\section*{Distribution of the threshold shift in a small transistor}

\subsection*{Problem and premises}

A model transistor has a SiON gate dielectric and a gate of width $W=100$~nm and length $L=100$~nm. The shift $\Delta V$ is the magnitude of the change of its threshold voltage after a constant stress of duration $t$. Probabilities refer to an ensemble of nominally identical transistors, and $F(x)$ is the probability that $\Delta V\le x$, for $x\ge0$. The model contains one species of trap with two states and rests on three premises.

\begin{enumerate}
\item The number of traps in a transistor is Poisson distributed with mean $N_T=n_TWL$. An assumed areal density $n_T=2.0 \times 10^{11}\ \mathrm{cm^{-2}}$ gives $N_T=20$.
\item Each trap is either empty or charged, and it is empty at $t=0$. It captures a charge at the rate $1/\tau_c$ and emits it at the rate $1/\tau_e$, independently of the other traps. The assumed time constants are $\tau_c=100$~s and $\tau_e=10000$~s.
\item Each charged trap adds a positive step $s$ to $\Delta V$. The steps are independent of one another and of the number and states of the traps. They have the exponential density $h^{-1}e^{-s/h}$, with an assumed mean $h=0.8$~mV.
\end{enumerate}

The task is to find $F$ in closed form, to evaluate it for this model, and to compare it with the law for any number of trap species. Throughout we write
\begin{equation}
u=\frac{x}{h},\qquad w_n(z)=e^{-z}\frac{z^n}{n!},\qquad n=0,1,2,\dots
\end{equation}

\subsection*{(a) Find the distribution of the number of charged traps}

The probability $p(t)$ that a given trap is charged obeys $dp/dt=(1-p)/\tau_c-p/\tau_e$ with $p(0)=0$. The solution is
\begin{equation}
p(t)=\frac{\tau_e}{\tau_c+\tau_e}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\tau_c\tau_e}{\tau_c+\tau_e}.
\label{eq:p}
\end{equation}
In a transistor with $m$ traps the number $n$ of charged ones is binomial. Averaging over $m$ gives
\begin{equation}
\sum_{m=n}^{\infty}w_m(N_T)\binom{m}{n}p^n(1-p)^{m-n}
=e^{-N_T}\frac{(N_Tp)^n}{n!}\,e^{N_T(1-p)}=w_n(N),
\label{eq:thin}
\end{equation}
with $N=N_T\,p(t)$. The number of charged traps is therefore Poisson distributed with mean $N$.

\subsection*{(b) Find the distribution of the sum of $n$ steps}

In units of $h$, one step has the density $e^{-u}=w_0(u)$. If the sum of $n$ steps has the density $w_{n-1}$, a further step gives
\begin{equation}
\int_0^u w_{n-1}(v)\,e^{-(u-v)}\,dv=e^{-u}\frac{u^n}{n!}=w_n(u).
\end{equation}
By induction the density is $w_{n-1}(u)$ for every $n\ge1$. Since $dw_k/du=w_{k-1}-w_k$ for $k\ge1$, the derivative of $\sum_{k\ge n}w_k$ telescopes to $w_{n-1}$. This sum vanishes at $u=0$, so the cumulative probability for $n$ steps is
\begin{equation}
G_n(u)=\int_0^u w_{n-1}(v)\,dv=\sum_{k=n}^{\infty}w_k(u).
\label{eq:G}
\end{equation}
For $n=0$ the sum gives $G_0=1$, which is the cumulative probability of a transistor with no charged trap and hence no shift.

\subsection*{(c) Obtain $F$ in closed form}

We weight \eqref{eq:G} with the probabilities \eqref{eq:thin}. All terms are non-negative, so the order of summation may be exchanged:
\begin{equation}
F(x)=\sum_{n=0}^{\infty}w_n(N)\,G_n(u)=\sum_{k=0}^{\infty}w_k(u)\sum_{n=0}^{k}w_n(N).
\label{eq:series}
\end{equation}
By \eqref{eq:G} the inner sum equals $1-G_{k+1}(N)=\int_N^\infty w_k(y)\,dy$. The power series of the modified Bessel function $I_0$ gives
\begin{equation}
\sum_{k=0}^{\infty}w_k(u)\,w_k(y)=e^{-u-y}\sum_{k=0}^{\infty}\frac{(uy)^k}{(k!)^2}=e^{-u-y}I_0\!\left(2\sqrt{uy}\right),
\label{eq:kernel}
\end{equation}
and therefore
\begin{equation}
F(x)=\int_N^\infty e^{-u-y}I_0\!\left(2\sqrt{uy}\right)dy.
\label{eq:int}
\end{equation}
The first-order Marcum function is defined by
\begin{equation}
Q_1(a,b)=\int_b^\infty z\,e^{-(z^2+a^2)/2}I_0(az)\,dz.
\label{eq:Q}
\end{equation}
The substitution $y=z^2/2$ turns \eqref{eq:int} into \eqref{eq:Q} with $a=\sqrt{2u}$ and $b=\sqrt{2N}$. The answer is
\begin{equation}
\boxed{F(x)=Q_1\!\left(\sqrt{2x/h},\,\sqrt{2N}\right),\qquad x\ge0.}
\label{eq:main}
\end{equation}
At $x=0$ the integrand of \eqref{eq:int} is $e^{-y}$, so $F(0)=e^{-N}$. Negative shifts do not occur under premise 3, so the distribution jumps by $e^{-N}$ at the origin. This is the probability of zero shift, carried by the transistors without a charged trap.

The integral of \eqref{eq:kernel} over all $y\ge0$ is $\sum_k w_k(u)=1$. The fraction of transistors with a shift above $x$ is thus
\begin{equation}
1-F(x)=e^{-u}\int_0^N e^{-y}I_0\!\left(2\sqrt{uy}\right)dy.
\label{eq:tail}
\end{equation}
The integrand is positive, so this fraction grows with $N$ and, by \eqref{eq:p}, with the stress time.

\subsection*{(d) Find the density and the moments}

For $x>0$, differentiation of the first sum in \eqref{eq:series} and the power series of $I_1$ give
\begin{equation}
\frac{dF}{dx}=\frac1h\sum_{n=1}^{\infty}w_n(N)\,w_{n-1}(u)=\frac{e^{-N-u}}{h}\sqrt{\frac{N}{u}}\;I_1\!\left(2\sqrt{Nu}\right).
\end{equation}
This continuous part has the total weight $1-e^{-N}$.

Define the Laplace transform $\Phi(\lambda)=\langle e^{-\lambda\Delta V/h}\rangle$ for $\lambda\ge0$, where the brackets denote the ensemble mean. Each step contributes a factor $1/(1+\lambda)$, so
\begin{equation}
\Phi(\lambda)=\sum_{n=0}^{\infty}\frac{w_n(N)}{(1+\lambda)^n}=\exp\!\left(-\frac{N\lambda}{1+\lambda}\right).
\label{eq:Phi}
\end{equation}
The cumulants $\kappa_r$ are defined by $\ln\Phi=\sum_{r\ge1}\kappa_r(-\lambda/h)^r/r!$. For $\lambda<1$, equation \eqref{eq:Phi} gives $\ln\Phi=N\sum_{r\ge1}(-\lambda)^r$, so $\kappa_r=r!\,Nh^r$. The mean, variance and skewness are
\begin{equation}
\mu=Nh,\qquad \sigma^2=2Nh^2,\qquad \frac{\kappa_3}{\sigma^3}=\frac{3}{\sqrt{2N}}.
\label{eq:mom}
\end{equation}

\subsection*{(e) Evaluate the model}

Equation \eqref{eq:p} gives $\tau=99.0$~s and a saturation value $N_\infty=N_T\tau_e/(\tau_c+\tau_e)=19.8$. For the limits $x_a=10$~mV and $x_b=30$~mV, equations \eqref{eq:tail} and \eqref{eq:mom} give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $N$ & $e^{-N}$ & $\mu$ (mV) & $\sigma$ (mV) & $1-F(x_a)$ & $1-F(x_b)$\\
\hline
$1$ & $0.199$ & $0.820$ & $0.159$ & $0.505$ & $1.89 \times 10^{-6}$ & $1.22 \times 10^{-16}$\\
$10$ & $1.90$ & $0.149$ & $1.52$ & $1.56$ & $6.71 \times 10^{-4}$ & $4.49 \times 10^{-12}$\\
$100$ & $12.6$ & $3.41 \times 10^{-6}$ & $10.1$ & $4.01$ & $0.467$ & $1.01 \times 10^{-4}$\\
$1000$ & $19.8$ & $2.51 \times 10^{-9}$ & $15.8$ & $5.03$ & $0.886$ & $0.00745$\\
\hline
\end{tabular}
\end{center}

At $t=100$~s, direct summation of \eqref{eq:series} gives $F(x_a)=0.532910$, and the Marcum integral \eqref{eq:main} gives $0.532910$.

The median shift is zero as long as $e^{-N}\ge1/2$. This condition holds up to the time
\begin{equation}
t_{1/2}=-\tau\ln\!\left(1-\frac{\ln2}{N_\infty}\right)=3.53\ \mathrm{s}.
\end{equation}
In the first row of the table, more than half of the transistors are therefore unshifted although the mean shift is positive. In the last row the relative spread $\sigma/\mu=\sqrt{2/N}$ is $0.318$ and the skewness is $0.477$.

\subsection*{(f) Compare with a fixed number of traps and with the general law}

Replace premise 1 by a fixed number $M$ of traps in every transistor, so that $N=Mp$. The cumulative probability and its transform become
\begin{equation}
F_M(x)=\sum_{n=0}^{M}\binom{M}{n}p^n(1-p)^{M-n}G_n(u),\qquad
\Phi_M(\lambda)=\left(1-\frac{N}{M}\,\frac{\lambda}{1+\lambda}\right)^{M}.
\label{eq:fixed}
\end{equation}
A single trap gives $F_1=1-pe^{-u}$. For general $M$ the probability of zero shift is $(1-N/M)^M$, and expansion of $\ln\Phi_M$ to second order gives the mean $Nh$ and the variance
\begin{equation}
\sigma_M^2=Nh^2\left(2-\frac{N}{M}\right).
\end{equation}
At the same $N>0$ and $h$ this is smaller than $\sigma^2$ by $N^2h^2/M$, so no finite $M$ reproduces \eqref{eq:main}. For $M\to\infty$ at fixed $N$, $\Phi_M$ tends to \eqref{eq:Phi}, and the continuity theorem for Laplace transforms gives $F_M\to F$.

With $M=20$ and $t=1000$~s the mean is that of the last row of the table, while $\sigma_M=3.58$~mV and $1-F_M(x_b)=5.99 \times 10^{-4}$. The Poisson scatter of the trap number thus raises the fraction above $x_b$ by a factor of $12$.

The tail of the distribution moves to larger shifts as the stress continues, and at the same mean it falls off faster for a fixed number of traps than for a Poisson number. The figure shows $1-F(x)$ from \eqref{eq:tail} on a logarithmic scale at $t=10$, $100$ and $1000$~s, with $N_T=20$ and $h=0.8$~mV, together with $1-F_M(x)$ for $M=20$ at the last of these times. The two curves for that time lie close together at $x_a$ and separate increasingly beyond the mean shift of $15.8$~mV.

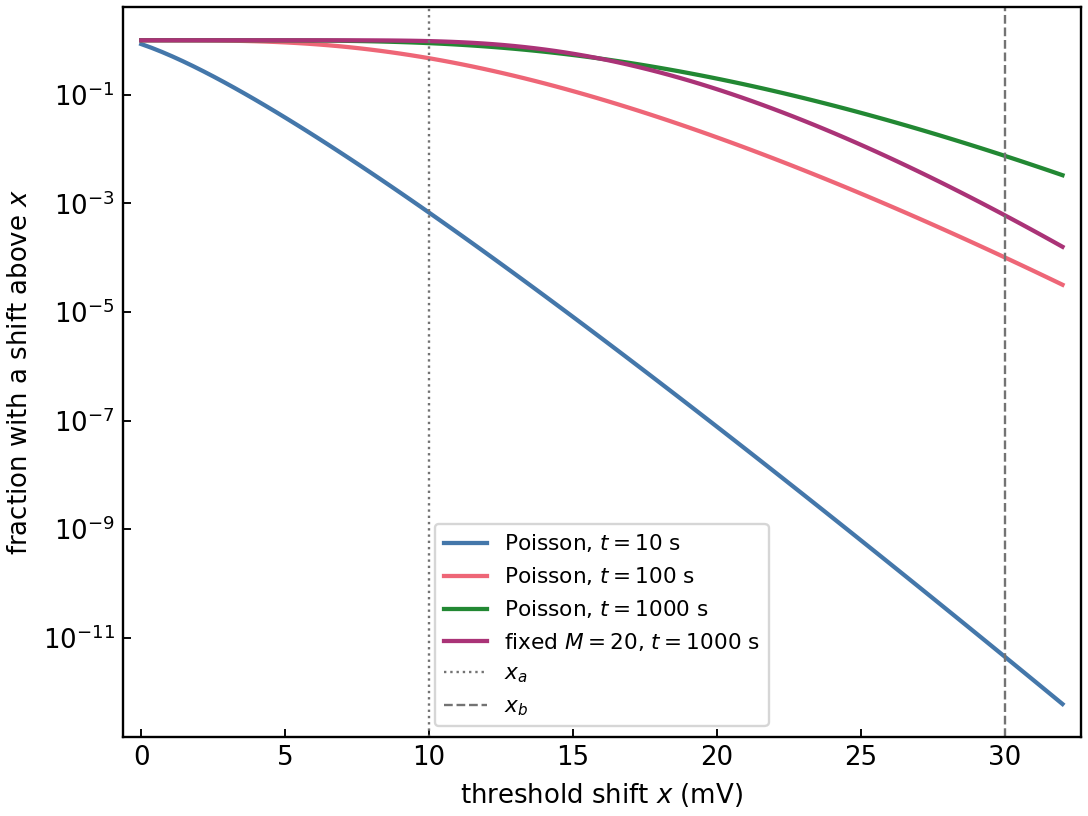

For the general statement, let there be several species $j$ with independent Poisson numbers of mean $N_{T,j}$. Each trap is charged independently with a probability $p_j(t)$ that may follow any kinetics, and premise 3 holds with a common $h$. Equation \eqref{eq:thin} uses the value of $p$ and not its time dependence, so each species has a transform of the form \eqref{eq:Phi}. The transforms of independent shifts multiply:
\begin{equation}
\Phi(\lambda)=\prod_j\exp\!\left(-\frac{N_{T,j}\,p_j\,\lambda}{1+\lambda}\right)=\exp\!\left(-\frac{N\lambda}{1+\lambda}\right),\qquad N=\sum_jN_{T,j}\,p_j(t).
\end{equation}
A distribution is determined by its Laplace transform. Under these premises the shift therefore has the cumulative probability $Q_1(\sqrt{2x/h},\sqrt{2N})$, including the weight $e^{-N}$ at zero shift, and it coincides with that of the single two-state species at the same $N$ and $h$.